## CO on Cu(100): can three points of an isotherm give both the repulsion and the adsorption constant?

I have three equilibrium points for CO on Cu(100) at 200 K. The numbers are made for this exercise and rounded as data would be. Coverage $\theta$ is the occupied fraction of adsorption sites.

| Coverage | CO pressure (Pa) |
|---|---|
| 0.20 | 1.15 × 10⁻⁵ |
| 0.50 | 1.58 × 10⁻⁴ |
| 0.80 | 2.24 × 10⁻³ |

The standard errors, rounding included, are 0.03 in $\ln p$ and 0.005 in $\theta$, all independent. I take $T$ as exact. How do I extract the energy $w$ of a nearest-neighbour CO pair and the adsorption constant $K$ from the quasi-chemical isotherm, and how uncertain are they?

---

## Answer

Use the outer two points for $w$ and $K$, and keep the middle one as a check. The inversion has a closed form.

### The model and its isotherm

Assume a square lattice of equivalent sites with $z=$ 4 neighbours each, at most one CO per site, and an energy $w$ for each occupied nearest-neighbour pair ($w>0$ is repulsion). The gas is ideal, and every site has the same mean coverage. Write $\beta=1/k_BT$.

Let $q$ be the probability that the first site of a neighbour pair is occupied and the second empty. Then $P_{11}=\theta-q$ and $P_{00}=1-\theta-q$. In the pair approximation the interaction and configurational free energy per site, divided by $k_BT$, is

$$\phi=\frac z2\left[\beta wP_{11}+P_{11}\ln P_{11}+2q\ln q+P_{00}\ln P_{00}\right]-(z-1)\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Setting $\partial\phi/\partial q=0$ gives the pair equilibrium

$$\frac{P_{11}P_{00}}{q^2}=e^{-\beta w}\equiv s^2,\qquad q=\frac{2\theta(1-\theta)}{1+b},\qquad b=\sqrt{1-4\theta(1-\theta)(1-s^2)}.$$

Equal chemical potentials in gas and layer give $\ln Kp=\partial\phi/\partial\theta$, where $K$ absorbs the single-molecule terms. Eliminating $w$ with the pair equilibrium,

$$\ln Kp=\ln\frac{\theta}{1-\theta}+z\ln\frac{q(1-\theta)}{\theta P_{00}},$$

and inserting $q$ gives

$$Kp=\frac{\theta}{1-\theta}\left[\frac{2-2\theta}{b+1-2\theta}\right]^z.$$

### Inverting it

Call the outer pressures $p_1$ at $\theta$ and $p_3$ at $1-\theta$, with $\theta=$ 0.20. Both coverages have the same $b$, and $b^2-(1-2\theta)^2=4\theta(1-\theta)s^2$. Multiplying the two isotherms therefore gives

$$K\sqrt{p_1p_3}=s^{-z}.$$

Dividing the isotherm at $\theta$ by this relation removes $K$:

$$g\equiv\left[\frac{1-\theta}{\theta}\sqrt{\frac{p_1}{p_3}}\right]^{1/z}=\frac{2(1-\theta)s}{b+1-2\theta}.$$

Solve for $b$, square, and cancel $(1-2\theta)^2$ and one factor of $s$. What remains is linear in $s$:

$$s=\frac{(1-2\theta)g}{1-\theta-\theta g^2},\qquad w=-2k_BT\ln s,\qquad K=\frac{s^{-z}}{\sqrt{p_1p_3}}.$$

Your data give $g=$ 0.732 and $s=$ 0.634, hence

- $w=$ 15.7 meV, a repulsion;
- $K=$ 3.87 × 10⁴ Pa⁻¹.

Put back into the isotherm, these values return both outer pressures.

The gap between the two curves widens with coverage: the fuller the layer, the more the repulsion raises the pressure needed to hold it. Plotted is the equilibrium pressure at 200 K from the quasi-chemical isotherm with the fitted $w=$ 15.7 meV and, for comparison, with $w=0$, both at the fitted $K$. The middle data point, which was not used to find $w$ and $K$, also lies close to the fitted curve.

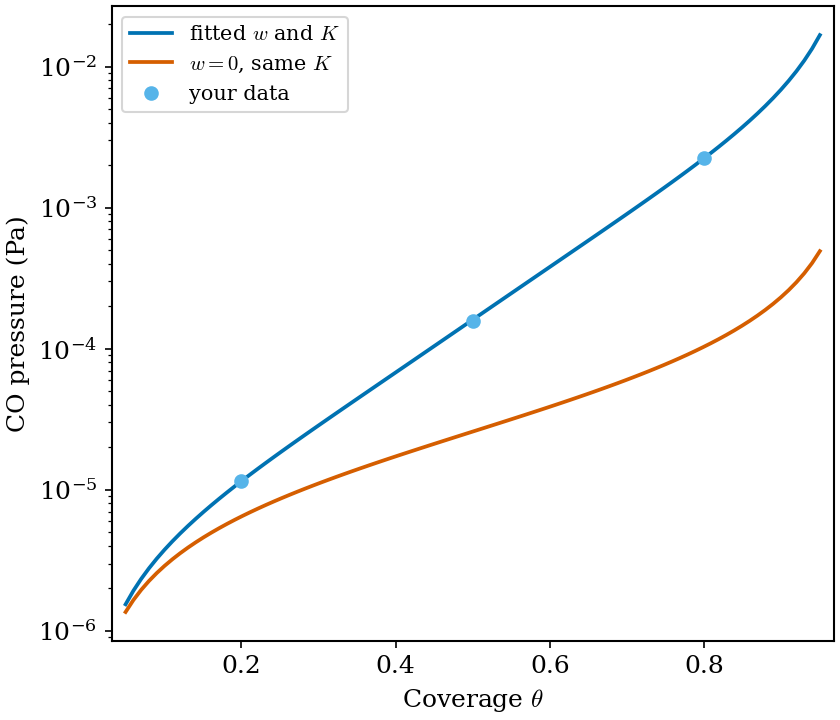

### Carrying the errors through

A coverage error acts like a pressure error. If the true coverage is $\theta+\delta$ when you report $\theta$, the recorded $\ln p$ is too high by $\chi\delta$ to first order, where differentiating the isotherm gives

$$\chi=\frac{d\ln p}{d\theta}=\frac{1}{\theta(1-\theta)}\left[1+\frac z2\left(\frac1b-1\right)\right].$$

This slope is the same at $\theta$ and $1-\theta$. Each outer point thus has an effective error $e_i$ in $\ln p$ with variance

$$\sigma_e^2=\sigma_{\ln p}^2+\chi^2\sigma_\theta^2.$$

Here $\chi=$ 9.66 and $\sigma_e=$ 0.0569. The coverage part, $\chi\sigma_\theta=$ 0.0483, is larger than the pressure part.

Next, differentiate the inversion:

$$A\equiv\frac{d\ln s}{d\ln g}=\frac{1-\theta+\theta g^2}{1-\theta-\theta g^2},\qquad \delta\ln g=\frac{e_1-e_3}{2z}.$$

It follows that

$$\delta w=-\frac{k_BTA}{z}(e_1-e_3),\qquad \delta\ln K=-\frac A2(e_1-e_3)-\frac12(e_1+e_3).$$

Since $e_1$ and $e_3$ are independent with equal variance, their sum and difference are uncorrelated. The standard errors are

$$\sigma_w=\frac{\sqrt2\,k_BTA}{z}\sigma_e,\qquad \sigma_{\ln K}=\sigma_e\sqrt{\frac{1+A^2}{2}}.$$

With $A=$ 1.31, the results are

- **$w=$ 15.7 ± 0.5 meV**;
- **$K=$ 3.87 × 10⁴ Pa⁻¹, with a relative standard error of 6.6 %**.

The two errors are correlated, with coefficient $A/\sqrt{1+A^2}=$ 0.79: a fit that overestimates the repulsion tends to overestimate $K$ as well. A common additive offset in coverage makes $e_1=e_3$, so it cancels from $w$ to first order but shifts $\ln K$.

### Does the middle point agree?

At half coverage the isotherm gives $Kp_2=s^{-z}$, so the model requires $p_2=\sqrt{p_1p_3}$. Your data give

$$\Delta=\ln p_2-\tfrac12(\ln p_1+\ln p_3),$$

with $\Delta=$ −0.0157. Its standard error is

$$\sigma_\Delta=\sqrt{\sigma_{\ln p}^2+\chi_{1/2}^2\sigma_\theta^2+\tfrac12\sigma_e^2},\qquad \chi_{1/2}=4\left[1+\frac z2\left(\frac1s-1\right)\right],$$

which is 0.0662. The middle point agrees within one standard error.

This check doesn't test the pair correlations. Random mixing, $\ln Kp=\ln[\theta/(1-\theta)]+z\beta w\theta$, obeys the same relation between the three pressures. Yet it would turn your outer points into $w=$ 17.9 meV, a shift of more than two standard errors. The quoted errors are therefore conditional on the quasi-chemical model.

### Is equal coverage on all sites consistent?

Repulsion can favour a checkerboard, so test the fitted $w$ against it. Give the two sublattices coverages $\theta\pm m$. At fixed $P_{11}$ the pair terms contribute $z/q$ to $\partial^2\phi/\partial m^2$ at $m=0$, and the site terms contribute $-(z-1)/[\theta(1-\theta)]$. The equilibrium $P_{11}$ is even in $m$, so its response doesn't alter this curvature. Inserting $q$,

$$\left.\frac{\partial^2\phi}{\partial m^2}\right|_{m=0}=\frac{z(1+b)/2-(z-1)}{\theta(1-\theta)}.$$

The uniform layer is locally stable when $b>(z-2)/z$. For repulsion $b$ is smallest at half coverage, where $b=s$, so stability at every coverage requires

$$w<2k_BT\ln\frac{z}{z-2}.$$

At your temperature this bound is 23.9 meV. The fitted $w$ lies below it by more than two standard errors, so the inferred repulsion is consistent with the uniform layer used to infer it.